\section*{$C_6$ of a strontium pair from the lifetime of one line}

\subsection*{Problem}

I treat two identical model strontium atoms, both in their ground state, at a distance $R$. The ground state is an S state with $J=0$. A resonance line of vacuum wavelength $\lambda=461$ nm joins it to a P level with $J=1$. I want the dispersion coefficient $C_6$, defined by the pair energy $U=-C_6/R^6$, from the lifetime $\tau$ of the P level.

The data are:
\begin{itemize}
\item wavelength $\lambda=461$ nm, set by the problem;
\item assumed lifetime $\tau=5.00$ ns, with an assumed uncertainty $\delta\tau=0.05$ ns;
\item assumed static polarizability volume of the core, $\alpha_c=0.90$ \AA$^3$;
\item assumed excitation energy of the core, $\hbar\omega_c=30$ eV;
\item distance $R=2.0$ nm, set by the problem.
\end{itemize}

My premises are these. The P level decays by emission of this line alone. The dipole strength of each atom sits in two P levels, the resonance level $v$ and one effective core level $c$. The atoms do not overlap, their coupling is that of two point dipoles, and $R\ll c/\omega$, so that retardation is left out. The numbers below belong to this model.

I have to find:
\begin{enumerate}
\item the polarizability volume $\alpha_v$ and the oscillator strength $f$ of the line;
\item the part of $C_6$ that comes from the line alone;
\item the core correction, the total $C_6$ and the energy at the given $R$;
\item the relative change of $C_6$ when $\tau$ changes by $\delta\tau$.
\end{enumerate}

Conventions: SI units; $\omega=2\pi c/\lambda$ is an angular frequency; a polarizability volume is the SI polarizability divided by $4\pi\varepsilon_0$. The letter $c$ is the speed of light, and as a subscript it marks the core.

\subsection*{Solution}

\paragraph{From the lifetime to the dipole.}
I use the three real P states $P_x,P_y,P_z$. By rotational symmetry the dipole operator has the elements $\langle S|\mu_i|P_j\rangle=d\,\delta_{ij}$, with one real number $d$. I start the atom in $P_z$ and apply Fermi's golden rule to the quantised field in a box of volume $L^3$. For a mode with polarisation vector $\mathbf e$, the squared coupling is $d^2 e_z^2\,\hbar\omega/(2\varepsilon_0L^3)$. For each polarisation, the number of modes per unit angular frequency and solid angle is $L^3\omega^2/(8\pi^3c^3)$. The sum of $e_z^2$ over the two polarisations is $\sin^2\theta$, where $\theta$ is the angle between the wave vector and the $z$ axis. Its integral over the sphere is $8\pi/3$. Hence
\begin{equation}
\frac1\tau=\frac{2\pi}{\hbar^2}\,\frac{d^2\hbar\omega}{2\varepsilon_0}\,
\frac{\omega^2}{8\pi^3c^3}\,\frac{8\pi}{3}
=\frac{\omega^3d^2}{3\pi\varepsilon_0\hbar c^3}.
\end{equation}
The box volume has cancelled. Solving for the dipole gives
\begin{equation}
d^2=\frac{3\pi\varepsilon_0\hbar c^3}{\omega^3\tau}.
\end{equation}

\paragraph{From the dipole to the polarizability.}
A static field $\mathcal E$ along $z$ couples $S$ to $P_z$ with strength $-d\mathcal E$. Second-order perturbation theory lowers the ground state by $d^2\mathcal E^2/(\hbar\omega)$. I equate this to $\tfrac12(4\pi\varepsilon_0\alpha_v)\mathcal E^2$ and insert $d^2$:
\begin{equation}
\alpha_v=\frac{2d^2}{4\pi\varepsilon_0\hbar\omega}
=\frac{3c^3}{2\omega^4\tau}
=\frac32\,\frac{(c/\omega)^4}{c\tau}.
\end{equation}
The last form is a length to the fourth power over a length, so it is a volume. The same $d^2$ gives the absorption oscillator strength, summed over the three upper states:
\begin{equation}
f=\frac{2m_e\omega d^2}{\hbar e^2}
=\frac{6\pi\varepsilon_0m_ec^3}{e^2\omega^2\tau}.
\end{equation}
In atomic units, where $4\pi\varepsilon_0=m_e=e=\hbar=1$, this reads $f=3c^3/(2\omega^2\tau)$.

Now the numbers. The reduced wavelength is $c/\omega=\lambda/2\pi=73.370$ nm, the photon energy is $\hbar\omega=2.689$ eV, and $c\tau=1.4990$ m. Therefore
\begin{equation}
\alpha_v=\frac32\,\frac{(73.370\ \mathrm{nm})^4}{1.4990\ \mathrm{m}}
=29.0\ \text{\AA}^3 ,\qquad f=1.91.
\end{equation}
The dipole element is $d=3.11\,ea_0$, with $a_0$ the Bohr radius.

\paragraph{The pair energy.}
I put the $z$ axis through both atoms, A and B. The dipole coupling is
\begin{equation}
V=\frac{\mu_x^A\mu_x^B+\mu_y^A\mu_y^B-2\mu_z^A\mu_z^B}{4\pi\varepsilon_0R^3}.
\end{equation}
An S state has no mean dipole, so the first-order energy vanishes. For the same reason $V$ connects the ground state of the pair to those states alone in which both atoms are excited. Let atom A go to level $a$ and atom B to level $b$, where each of $a$ and $b$ can be $v$ or $c$. Three final states are reached, with both dipoles along $x$, along $y$ or along $z$. Their squared couplings stand as $1:1:4$ and add up to $6d_a^2d_b^2/(4\pi\varepsilon_0R^3)^2$. The energy denominator is $\hbar(\omega_a+\omega_b)$, and so this pair of levels contributes to $C_6$ the amount
\begin{equation}
C_{ab}=\frac{6\,d_a^2d_b^2}{(4\pi\varepsilon_0)^2\,\hbar(\omega_a+\omega_b)}.
\end{equation}
The relation between dipole and polarizability holds for each level, $d_a^2/(4\pi\varepsilon_0)=\hbar\omega_a\alpha_a/2$. With it,
\begin{equation}
C_{ab}=\frac{3\hbar}{2}\,\alpha_a\alpha_b\,\frac{\omega_a\omega_b}{\omega_a+\omega_b}.
\end{equation}

\paragraph{The line alone.}
For $a=b=v$ the frequency factor is $\omega/2$. With $\alpha_v$ from the lifetime I get
\begin{equation}
C_{vv}=\frac34\,\hbar\omega\,\alpha_v^2
=\frac{27}{16}\,\frac{\hbar c^6}{\omega^7\tau^2}
=\frac{27}{16}\,\hbar c\,\frac{(c/\omega)^7}{(c\tau)^2}.
\end{equation}
In atomic units this is $C_{vv}=3f^2/(4\omega^3)=27c^6/(16\omega^7\tau^2)$. The units of the last SI form are energy times length from $\hbar c$, and length to the fifth power from the fraction: energy times length to the sixth power, as $C_6$ requires. With $\hbar c=197.33$ eV\,nm,
\begin{equation}
C_{vv}=\frac{27}{16}\,(197.33\ \mathrm{eV\,nm})\,
\frac{(73.370\ \mathrm{nm})^7}{(1.4990\ \mathrm{m})^2}
=1.70\ \mathrm{meV\,nm^6}.
\end{equation}
Divided by the atomic unit $E_ha_0^6$, with $E_h$ the Hartree energy, this is 2839.

\paragraph{The core.}
The mixed term occurs twice, once with the core excitation on A and once with it on B:
\begin{equation}
C_{\rm mix}=2C_{vc}=3\hbar\,\alpha_v\alpha_c\,\frac{\omega\,\omega_c}{\omega+\omega_c}.
\end{equation}
In the limit $\omega_c\to\infty$ at fixed $\alpha_c$ it becomes $3\hbar\omega\,\alpha_v\alpha_c$, the value for a core that follows every frequency with its static polarizability. At finite $\omega_c$ the mixed term is smaller than this limit by the factor $\omega_c/(\omega+\omega_c)=0.918$. The numbers are
\begin{equation}
3\hbar\omega\,\alpha_v\alpha_c=0.211\ \mathrm{meV\,nm^6},\qquad
C_{\rm mix}=0.193\ \mathrm{meV\,nm^6}.
\end{equation}
The term with both cores excited is
\begin{equation}
C_{cc}=\frac34\,\hbar\omega_c\,\alpha_c^2=0.0182\ \mathrm{meV\,nm^6}.
\end{equation}
The sum is
\begin{equation}
C_6=C_{vv}+C_{\rm mix}+C_{cc}=1.91\ \mathrm{meV\,nm^6},
\end{equation}
or 3193 atomic units. The line alone supplies 88.9 per cent of it, the mixed term 10.1 per cent and the core pair 0.96 per cent. In this model the resonance line dominates.

At $R=2.0$ nm the ratio $\omega R/c$ is 0.027, in line with the premise $R\ll c/\omega$. The pair energy there is
\begin{equation}
U=-\frac{1.91\ \mathrm{meV\,nm^6}}{(2.0\ \mathrm{nm})^6}
=-0.0298\ \mathrm{meV}.
\end{equation}

\paragraph{A check of the sum by an integral.}
For positive $p$ and $q$,
\begin{equation}
\int_0^\infty\frac{du}{(p^2+u^2)(q^2+u^2)}=\frac{\pi}{2pq(p+q)}.
\end{equation}
I define $\alpha_a(iu)=\alpha_a\omega_a^2/(\omega_a^2+u^2)$, apply the integral to each $C_{ab}$ and add the four terms:
\begin{equation}
C_6=\frac{3\hbar}{\pi}\int_0^\infty\bigl[\alpha_v(iu)+\alpha_c(iu)\bigr]^2du .
\end{equation}
Numerical integration gives 1.9078 meV\,nm$^6$, and the sum of the closed terms gives 1.9078 meV\,nm$^6$.

\paragraph{The lifetime uncertainty.}
I hold $\omega$, $\omega_c$ and $\alpha_c$ fixed. Then $C_{vv}\propto\tau^{-2}$, $C_{\rm mix}\propto\tau^{-1}$, and $C_{cc}$ does not depend on $\tau$. To first order in $\delta\tau$,
\begin{equation}
\frac{\delta C_{vv}}{C_{vv}}=-2\,\frac{\delta\tau}{\tau},\qquad
\frac{\delta C_6}{C_6}=-\frac{2C_{vv}+C_{\rm mix}}{C_6}\,\frac{\delta\tau}{\tau}.
\end{equation}
The factor 2 thus belongs to the part from the line alone. For the total, the prefactor of $\delta\tau/\tau$ is $-1.88$. Its magnitude is below 2 because $C_{\rm mix}$ and $C_{cc}$ are positive.

The coefficient $C_6$ and its three parts are plotted against the lifetime $\tau$ on logarithmic axes, with $\lambda=461$ nm, $\alpha_c=0.90$ \AA$^3$ and $\hbar\omega_c=30$ eV held fixed. At the assumed lifetime of 5.00 ns, the total lies close to $C_{vv}$ and falls almost as steeply. At much longer lifetimes $C_{vv}$ drops below the other two parts, and the total flattens towards the constant $C_{cc}$.

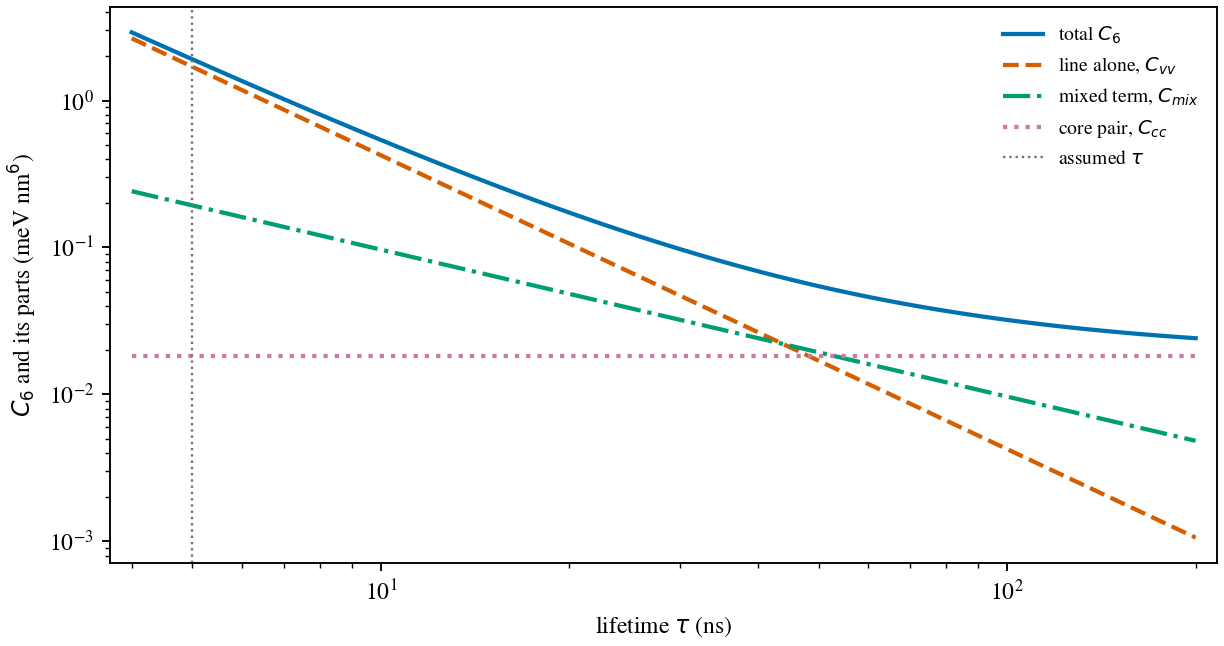

A lifetime longer by 0.05 ns is longer by 1.00 per cent. It changes $C_{vv}$ by $-2.00$ per cent and $C_6$ by $-1.88$ per cent. In absolute terms the lifetime leaves an uncertainty of 0.0359 meV\,nm$^6$ in the total.

\subsection*{Answers}
\begin{enumerate}
\item $\alpha_v=29.0$ \AA$^3$ and $f=1.91$.
\item $C_{vv}=1.70$ meV\,nm$^6$.
\item $C_{\rm mix}=0.193$ meV\,nm$^6$, $C_6=1.91$ meV\,nm$^6$ and $U=-0.0298$ meV.
\item $\delta C_6/C_6=-1.88$ per cent for $\delta\tau=+0.05$ ns.
\end{enumerate}